# Radiation pressure on a sphere and the Mie asymmetry parameter

## 1. Premises and conventions

A homogeneous, isotropic sphere of radius $R$ is at rest at the origin, in an unbounded, lossless host of real refractive index $n_m$. Both media are non-magnetic and respond linearly and locally. The sphere has the complex index $m\,n_m$ and is passive, $\operatorname{Im}m^2\ge 0$. Units are SI, and fields vary as $e^{-i\omega t}$. The host permittivity, the wave number and the size parameter are

$$\varepsilon=\varepsilon_0n_m^2,\qquad k=n_m\omega/c,\qquad x=kR .$$

The magnetic field is rescaled to $\mathbf h=Z\mathbf H$, with $Z=\sqrt{\mu_0/\varepsilon}$. In the host, $\mathbf E$ and $\mathbf h$ are free of divergence and obey

$$\nabla\times\mathbf E=ik\,\mathbf h,\qquad \nabla\times\mathbf h=-ik\,\mathbf E. \tag{1}$$

The first of these equations also holds inside the sphere, because the permeability is the same there. The incident wave and its irradiance are

$$\mathbf E_i=E_0e^{ikz}\hat{\mathbf x},\qquad \mathbf h_i=E_0e^{ikz}\hat{\mathbf y},\qquad I=\frac{|E_0|^2}{2Z},$$

so that $\varepsilon|E_0|^2/2=n_mI/c$.

The force is defined as the flux of the time-averaged stress tensor through a closed surface that lies in the host and encloses the sphere:

$$\mathbf F=\oint\mathsf T\cdot d\mathbf A,\qquad \mathsf T=\frac{\varepsilon}{2}\operatorname{Re}\Big[\mathbf E\mathbf E^*+\mathbf h\mathbf h^*-\tfrac12\big(|\mathbf E|^2+|\mathbf h|^2\big)\mathsf 1\Big]. \tag{2}$$

For $n_m=1$ this is Maxwell's stress tensor. For a material host it is Minkowski's form, and adopting it is a premise: electrostrictive and mechanical stresses of the host are not counted in $\mathbf F$.

For divergence-free fields, Eq. (1) gives

$$\nabla\cdot\mathsf T=\frac{\varepsilon}{2}\operatorname{Re}\big[(\nabla\times\mathbf E)\times\mathbf E^*+(\nabla\times\mathbf h)\times\mathbf h^*\big]=\frac{\varepsilon}{2}\operatorname{Re}\big[ik\,(\mathbf h\times\mathbf E^*+\mathbf h^*\times\mathbf E)\big]=0,$$

since $k$ and the last parenthesis are real. By Gauss's theorem the force is independent of the surface, which we take to be a sphere of radius $r\to\infty$.

## 2. The scattered field

Let $\theta$ and $\phi$ be the polar angles about $\hat{\mathbf z}$, and let $\mu=\cos\theta$. A prime denotes the derivative with respect to the argument. With the Legendre polynomials $P_n(\mu)$, define for $n\ge1$

$$\pi_n=P_n',\qquad \tau_n=\mu\pi_n-(1-\mu^2)\pi_n',\qquad L_n=n(n+1),\qquad \gamma_n=\frac{2n+1}{L_n}.$$

The radial functions are the Riccati–Bessel functions $\psi_n(\rho)=\rho j_n(\rho)$, which is regular at the origin, and $\xi_n(\rho)=\rho h_n^{(1)}(\rho)$, which is outgoing. Here $\rho=\kappa r$, with $\kappa=k$ outside the sphere and $\kappa=mk$ inside. For either radial function $f$, the vector spherical harmonics of azimuthal order one are

$$\mathbf M^o_n[f]=\frac{f(\rho)}{\rho}\big(\pi_n\cos\phi\,\hat{\boldsymbol\theta}-\tau_n\sin\phi\,\hat{\boldsymbol\phi}\big),\qquad \mathbf M^e_n[f]=-\frac{f(\rho)}{\rho}\big(\pi_n\sin\phi\,\hat{\boldsymbol\theta}+\tau_n\cos\phi\,\hat{\boldsymbol\phi}\big),$$

together with $\mathbf N=\kappa^{-1}\nabla\times\mathbf M$, which satisfies $\nabla\times\mathbf N=\kappa\mathbf M$. The tangential part of $\mathbf N[f]$ is $\hat{\mathbf r}\times\mathbf M[f']$, and its radial part is proportional to $f/\rho^2$.

The multipole expansion of the plane wave, with $E_n=i^n\gamma_nE_0$, is

$$\mathbf E_i=\sum_{n\ge1}E_n\big(\mathbf M^o_n[\psi_n]-i\mathbf N^e_n[\psi_n]\big).$$

A spherical boundary does not mix different harmonics. The scattered and internal fields therefore have the form

$$\mathbf E_s=\sum_{n\ge1}E_n\big(ia_n\mathbf N^e_n[\xi_n]-b_n\mathbf M^o_n[\xi_n]\big),\qquad \mathbf E_{\rm int}=\sum_{n\ge1}E_n\big(c_n\mathbf M^o_n[\psi_n]-id_n\mathbf N^e_n[\psi_n]\big).$$

The magnetic fields follow from $\mathbf h=\nabla\times\mathbf E/(ik)$, which interchanges $\mathbf M$ and $\mathbf N$ and brings a factor $m$ inside the sphere. Continuity of the tangential components of $\mathbf E$ and $\mathbf h$ at $r=R$ requires

$$\psi_n'-a_n\xi_n'=\frac{d_n}{m}\psi_n'(mx),\qquad \psi_n-a_n\xi_n=d_n\psi_n(mx),$$

$$\psi_n-b_n\xi_n=\frac{c_n}{m}\psi_n(mx),\qquad \psi_n'-b_n\xi_n'=c_n\psi_n'(mx),$$

where functions without an argument are taken at $x$. Dividing the two equations of each pair removes $d_n$ and $c_n$. With $D_n=\psi_n'(mx)/\psi_n(mx)$, the Mie coefficients are

$$a_n=\frac{\psi_n'-(D_n/m)\,\psi_n}{\xi_n'-(D_n/m)\,\xi_n},\qquad b_n=\frac{\psi_n'-mD_n\psi_n}{\xi_n'-mD_n\xi_n}. \tag{3}$$

At fixed $x$ they fall with $n$ faster than any power, as the ratio $\psi_n/\xi_n$ does. The angular series below are therefore smooth functions of direction and may be integrated term by term.

At large distance $\xi_n\to(-i)^{n+1}e^{ikr}$ and $\xi_n'\to(-i)^ne^{ikr}$. These powers of $-i$ cancel the factor $i^n$ in $E_n$. Up to terms of order $r^{-2}$,

$$\mathbf E_s=E_0\frac{ie^{ikr}}{kr}\,\mathbf X,\qquad \mathbf h_s=\hat{\mathbf r}\times\mathbf E_s,\qquad \mathbf X=S_2\cos\phi\,\hat{\boldsymbol\theta}-S_1\sin\phi\,\hat{\boldsymbol\phi}, \tag{4}$$

with the amplitudes

$$S_1=\sum_n\gamma_n(a_n\pi_n+b_n\tau_n),\qquad S_2=\sum_n\gamma_n(a_n\tau_n+b_n\pi_n). \tag{5}$$

In the forward direction $\pi_n=\tau_n=L_n/2$, so the two amplitudes coincide:

$$\mathbf X(\hat{\mathbf z})=S(0)\,\hat{\mathbf x},\qquad S(0)=\tfrac12\sum_n(2n+1)(a_n+b_n). \tag{6}$$

## 3. Momentum and energy balance

The field in the host is the sum of the incident and scattered fields. Since $\mathsf T$ is quadratic, the force splits into an incident, a scattered and an interference part.

**Incident part.** The stress tensor of the plane wave is constant in space, so its flux through a closed surface vanishes.

**Scattered part.** The far field (4) is transverse and has $|\mathbf h_s|=|\mathbf E_s|$. Hence $\mathsf T\cdot\hat{\mathbf r}=-\tfrac12\varepsilon|\mathbf E_s|^2\,\hat{\mathbf r}$, and

$$\mathbf F_s=-\frac{n_mI}{c}\,\frac1{k^2}\int|\mathbf X|^2\,\hat{\mathbf r}\,d\Omega .$$

The function $|\mathbf X|^2=|S_2|^2\cos^2\phi+|S_1|^2\sin^2\phi$ is unchanged under $\phi\to\phi+\pi$, which reverses the transverse components of $\hat{\mathbf r}$. These components therefore integrate to zero. Define the scattering cross section $C_{\rm sca}=k^{-2}\int|\mathbf X|^2d\Omega$, and define the asymmetry parameter $g$ as the mean of $\cos\theta$ with weight $|\mathbf X|^2$. Integration over $\phi$ gives

$$C_{\rm sca}=\frac{\pi}{k^2}\int_{-1}^1\big(|S_1|^2+|S_2|^2\big)d\mu,\qquad gC_{\rm sca}=\frac{\pi}{k^2}\int_{-1}^1\big(|S_1|^2+|S_2|^2\big)\mu\,d\mu, \tag{7}$$

and thus $\mathbf F_s=-(n_mI/c)\,gC_{\rm sca}\,\hat{\mathbf z}$.

**Interference part.** Each mixed term can be written, under the real part, as a scattered field times a conjugated incident field. It then carries the phase $e^{ikr(1-\mu)}$. For a smooth function $f$ of direction, integration over $\phi$ followed by integration by parts in $\mu$ gives

$$\int f(\hat{\mathbf r})\,e^{ikr(1-\mu)}d\Omega=\frac{2\pi i}{kr}\Big[f(\hat{\mathbf z})-e^{2ikr}f(-\hat{\mathbf z})\Big]+O(r^{-2}). \tag{8}$$

The surface element supplies a factor $r^2$, and Eq. (8) supplies $r^{-1}$. The parts of the scattered field of order $r^{-2}$, which include its radial components, thus contribute nothing as $r\to\infty$. The remaining mixed terms of $\mathsf T\cdot\hat{\mathbf r}$ are

$$\frac{\varepsilon}{2}\operatorname{Re}\Big[\mathbf E_s(\mathbf E_i^*\cdot\hat{\mathbf r})+\mathbf h_s(\mathbf h_i^*\cdot\hat{\mathbf r})-(\mathbf E_s\cdot\mathbf E_i^*+\mathbf h_s\cdot\mathbf h_i^*)\,\hat{\mathbf r}\Big].$$

By Eq. (8) they are needed at the poles $\hat{\mathbf r}=\pm\hat{\mathbf z}$. There the first two terms vanish, because the incident wave is transverse. In the third, $\mathbf h_s=\pm\hat{\mathbf z}\times\mathbf E_s$ gives $\mathbf h_s\cdot\mathbf h_i^*=\pm\mathbf E_s\cdot\mathbf E_i^*$. The electric and magnetic terms cancel in the backward direction and add in the forward direction. With Eqs. (4) and (6),

$$\mathbf F_{is}=-\frac{\varepsilon|E_0|^2}{2}\,r^2\operatorname{Re}\Big[2\,\frac{iS(0)}{kr}\,\frac{2\pi i}{kr}\Big]\hat{\mathbf z}=\frac{n_mI}{c}\,C_{\rm ext}\,\hat{\mathbf z},\qquad C_{\rm ext}=\frac{4\pi}{k^2}\operatorname{Re}S(0). \tag{9}$$

The meaning of $C_{\rm ext}$ follows from the same treatment of the radial energy flux $(2Z)^{-1}\operatorname{Re}(\mathbf E\times\mathbf h^*)\cdot\hat{\mathbf r}$. The incident wave carries no net power through the surface, and the scattered wave carries $IC_{\rm sca}$ outward. The mixed term $(\mathbf E_s\times\mathbf h_i^*+\mathbf E_i^*\times\mathbf h_s)\cdot\hat{\mathbf r}$ equals $2\,\mathbf E_s\cdot\mathbf E_i^*$ at the forward pole and zero at the backward pole, so by Eq. (8) it contributes an outward power $-IC_{\rm ext}$. The net inward power is the absorbed power $IC_{\rm abs}$. Hence $C_{\rm ext}=C_{\rm abs}+C_{\rm sca}$ is the extinction cross section.

Adding the three parts of the force gives

$$\boxed{\;\mathbf F=\frac{n_mI}{c}\,\big(C_{\rm ext}-gC_{\rm sca}\big)\,\hat{\mathbf z}\;} \tag{10}$$

The parenthesis equals $C_{\rm abs}+(1-g)C_{\rm sca}$. Since $g$ is a mean cosine, $|g|\le1$, and a passive sphere has $C_{\rm abs}\ge0$. The force of a plane wave on such a sphere therefore cannot point against the direction of propagation.

## 4. The angular integrals

Inserting the series (5) into the integrand of Eq. (7) gives

$$|S_1|^2+|S_2|^2=\sum_{n,l}\gamma_n\gamma_l\Big[(a_na_l^*+b_nb_l^*)\,U_{nl}+(a_nb_l^*+b_na_l^*)\,V_{nl}\Big], \tag{11}$$

where $U_{nl}=\pi_n\pi_l+\tau_n\tau_l$ and $V_{nl}=\pi_n\tau_l+\tau_n\pi_l$. Both can be reduced to Legendre polynomials and total derivatives. Legendre's equation reads

$$\big[(1-\mu^2)\pi_n\big]'=-L_nP_n, \tag{12}$$

and it turns the definition of $\tau_n$ into $\tau_n=L_nP_n-\mu\pi_n$. Substitution gives

$$V_{nl}=L_nP_n\pi_l+L_lP_l\pi_n-2\mu\pi_n\pi_l,$$

$$U_{nl}=L_nL_lP_nP_l-\mu V_{nl}+(1-\mu^2)\pi_n\pi_l .$$

Introduce $W_{nl}=(1-\mu^2)\pi_n\pi_l$, which vanishes at $\mu=\pm1$. By Eq. (12) its derivative is $W_{nl}'=-L_nP_n\pi_l-L_lP_l\pi_n+2\mu\pi_n\pi_l$. Therefore

$$V_{nl}=-W_{nl}',\qquad U_{nl}=L_nL_lP_nP_l+(\mu W_{nl})'. \tag{13}$$

All integrals in the rest of this section run over $-1\le\mu\le1$.

**Integrals without the factor $\mu$.** The total derivatives in Eq. (13) integrate to zero. The orthogonality relation $\int P_nP_l\,d\mu=2\delta_{nl}/(2n+1)$ then gives

$$\int U_{nl}\,d\mu=\frac{2L_n^2}{2n+1}\,\delta_{nl},\qquad \int V_{nl}\,d\mu=0. \tag{14}$$

**First moment of $V_{nl}$.** One integration by parts turns $-\mu W_{nl}'$ into $W_{nl}$. A second one, with Eq. (12), gives

$$\int\mu V_{nl}\,d\mu=\int(1-\mu^2)P_n'P_l'\,d\mu=L_n\int P_nP_l\,d\mu=\frac{2L_n}{2n+1}\,\delta_{nl}. \tag{15}$$

**First moment of $U_{nl}$.** Let $J_{nl}=\int\mu P_nP_l\,d\mu$. Integration by parts in Eq. (13) gives

$$\int\mu U_{nl}\,d\mu=L_nL_lJ_{nl}-\int\mu W_{nl}\,d\mu .$$

In the last integral, move the derivative off $P_l$ and use Eq. (12):

$$\int\mu W_{nl}\,d\mu=L_nJ_{nl}-\int(1-\mu^2)P_n'P_l\,d\mu .$$

The left side is symmetric in $n$ and $l$, so the right side may be averaged with its transpose. Since $\int(1-\mu^2)(P_nP_l)'d\mu=2J_{nl}$, the average is $[\tfrac12(L_n+L_l)-1]J_{nl}$. Hence

$$\int\mu U_{nl}\,d\mu=\Big[L_nL_l-\tfrac12(L_n+L_l)+1\Big]J_{nl}.$$

The recurrence $(2n+1)\mu P_n=(n+1)P_{n+1}+nP_{n-1}$ and orthogonality show that $J_{nl}$ vanishes unless $l=n\pm1$, and that

$$J_{n,n+1}=\frac{2(n+1)}{(2n+1)(2n+3)}.$$

For $l=n+1$ the square bracket is $n(n+2)(n+1)^2-(n+1)^2+1=n^2(n+2)^2$. Thus

$$\int\mu U_{n,n+1}\,d\mu=\frac{2n^2(n+1)(n+2)^2}{(2n+1)(2n+3)}. \tag{16}$$

## 5. The series for the efficiencies

Each efficiency is a cross section divided by the geometrical one, $Q=C/(\pi R^2)$. Equations (6) and (9) give the extinction efficiency, and Eqs. (7), (11) and (14) give the scattering efficiency:

$$Q_{\rm ext}=\frac2{x^2}\sum_{n\ge1}(2n+1)\operatorname{Re}(a_n+b_n),\qquad Q_{\rm sca}=\frac2{x^2}\sum_{n\ge1}(2n+1)\big(|a_n|^2+|b_n|^2\big). \tag{17}$$

For the first moment, Eqs. (15) and (16) are multiplied by the weights in Eq. (11):

$$\gamma_n\gamma_{n+1}\int\mu U_{n,n+1}\,d\mu=\frac{2n(n+2)}{n+1},\qquad \gamma_n^2\int\mu V_{nn}\,d\mu=\frac{2(2n+1)}{n(n+1)}.$$

The terms $(n,n+1)$ and $(n+1,n)$ of the double sum are complex conjugates, so together they give twice the real part. In the diagonal terms, $a_nb_n^*+b_na_n^*=2\operatorname{Re}(a_nb_n^*)$. The prefactor $\pi/k^2$ of Eq. (7), divided by $\pi R^2$, is $1/x^2$. The result is

$$\boxed{\;gQ_{\rm sca}=\frac4{x^2}\sum_{n\ge1}\left\{\frac{n(n+2)}{n+1}\operatorname{Re}\big(a_na_{n+1}^*+b_nb_{n+1}^*\big)+\frac{2n+1}{n(n+1)}\operatorname{Re}\big(a_nb_n^*\big)\right\}\;} \tag{18}$$

Every term couples two different partial waves: neighbouring orders of the same type, or the electric and magnetic waves of the same order. A single partial wave therefore has $g=0$.

With the radiation-pressure efficiency $Q_{\rm pr}=Q_{\rm ext}-gQ_{\rm sca}$, the force is $F=(n_mI/c)\,\pi R^2Q_{\rm pr}$. Equations (3), (10), (17) and (18) determine it for any size parameter under the premises of Section 1.

## 6. Illustration: a model graphite grain in a blackbody beam

A spherical grain of radius $R=$ 100 nm is at rest in vacuum, $n_m=1$. It is lit by a collimated beam of total irradiance $I=$ 1000 W/m² with a blackbody spectrum at $T=$ 5800 K. The grain is modelled as optically isotropic, with an assumed, frequency-independent index of real part 2 and imaginary part 1. The efficiencies and the force below belong to this model. The grain's own thermal emission is taken to be isotropic, so that it exerts no recoil.

In a stationary beam, products of fields of different frequencies average to zero, and the forces of the spectral components add. Equation (10) does not depend on the direction of polarization, so it also holds for an unpolarized beam. With $u=\hbar\omega/(k_BT)$, Planck's law gives

$$F=\frac{I}{c}\,\pi R^2\,\langle Q_{\rm pr}\rangle,\qquad \langle Q\rangle=\frac{15}{\pi^4}\int_0^\infty Q(x_Tu)\,\frac{u^3\,du}{e^u-1}, \tag{19}$$

where $x_T=Rk_BT/(\hbar c)=$ 0.253.

The series are cut after $n=5$, and the integral is replaced by a sum over $u=\tfrac12,1,\tfrac32,\dots,16$ with weight $\tfrac12$. Doubling the step, or dropping the fifth order, changes $\langle Q_{\rm pr}\rangle$ by less than one part in a thousand.

| Planck mean | Equation | Value |
|---|---|---|
| $\langle Q_{\rm ext}\rangle$ | (17) | 1.99 |
| $\langle Q_{\rm sca}\rangle$ | (17) | 0.702 |
| $\langle gQ_{\rm sca}\rangle$ | (18) | 0.247 |
| $\langle Q_{\rm pr}\rangle$ | (17), (18) | 1.74 |

The mean cosine of all the scattered power is $\langle gQ_{\rm sca}\rangle/\langle Q_{\rm sca}\rangle=$ 0.352. It is positive, so the scattered light retains forward momentum. The force lies 12 % below the value $(I/c)\,\pi R^2\langle Q_{\rm ext}\rangle$ that extinction alone would give.

The phase function $p=2(|S_1|^2+|S_2|^2)/(x^2Q_{\rm sca})$, whose mean over all directions is one, is plotted against $\mu$ for the model grain, using the first four orders of Eq. (5). The spectral components $u=1$, $3$ and $6$ have the size parameters $x=$ 0.253, 0.760 and 1.52. At the lowest frequency the pattern is close to the symmetric one of the electric dipole wave $a_1$ alone, which has $g=0$; at the higher ones, interference between partial waves shifts the scattered power forward, which lowers $Q_{\rm pr}$ relative to $Q_{\rm ext}$.

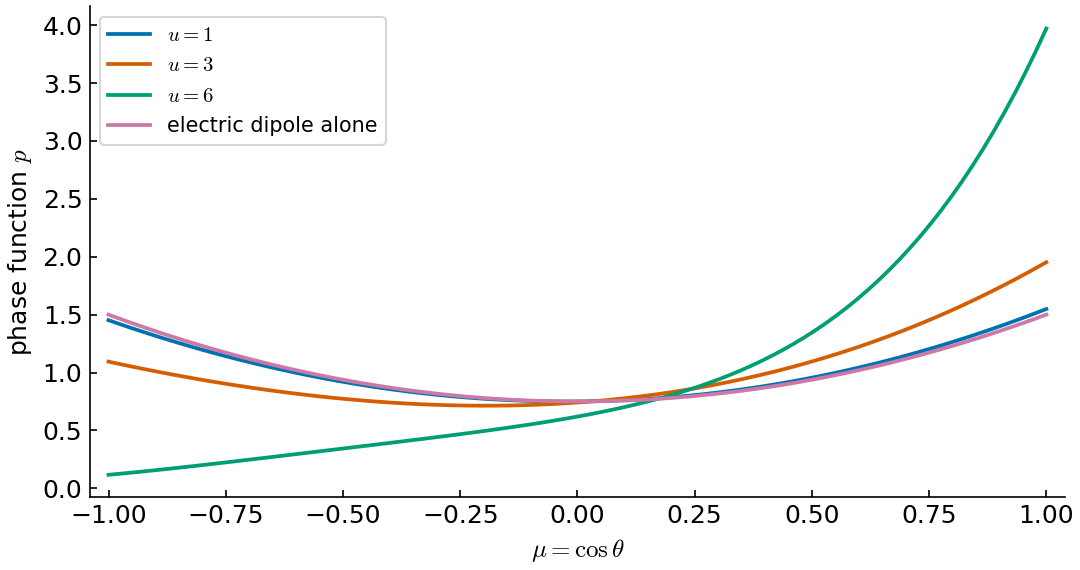

For the mass, the grain is taken to be compact AB-stacked graphite, with four atoms of mass 12.011 amu in a hexagonal cell of volume $(\sqrt3/2)\,a_L^2c_L$. The compiled lattice constants are $a_L=$ 2.461 Å (Wikipedia) and $c_L=$ 6.7076 Å (Lebedeva 2016). They give a density of 2.27 g/cm³ and a grain mass of 9.50 × 10⁻¹⁸ kg. By Eq. (19) the model grain feels a force of 1.82 × 10⁻¹⁹ N along the beam, which gives it an acceleration of 19.2 mm/s².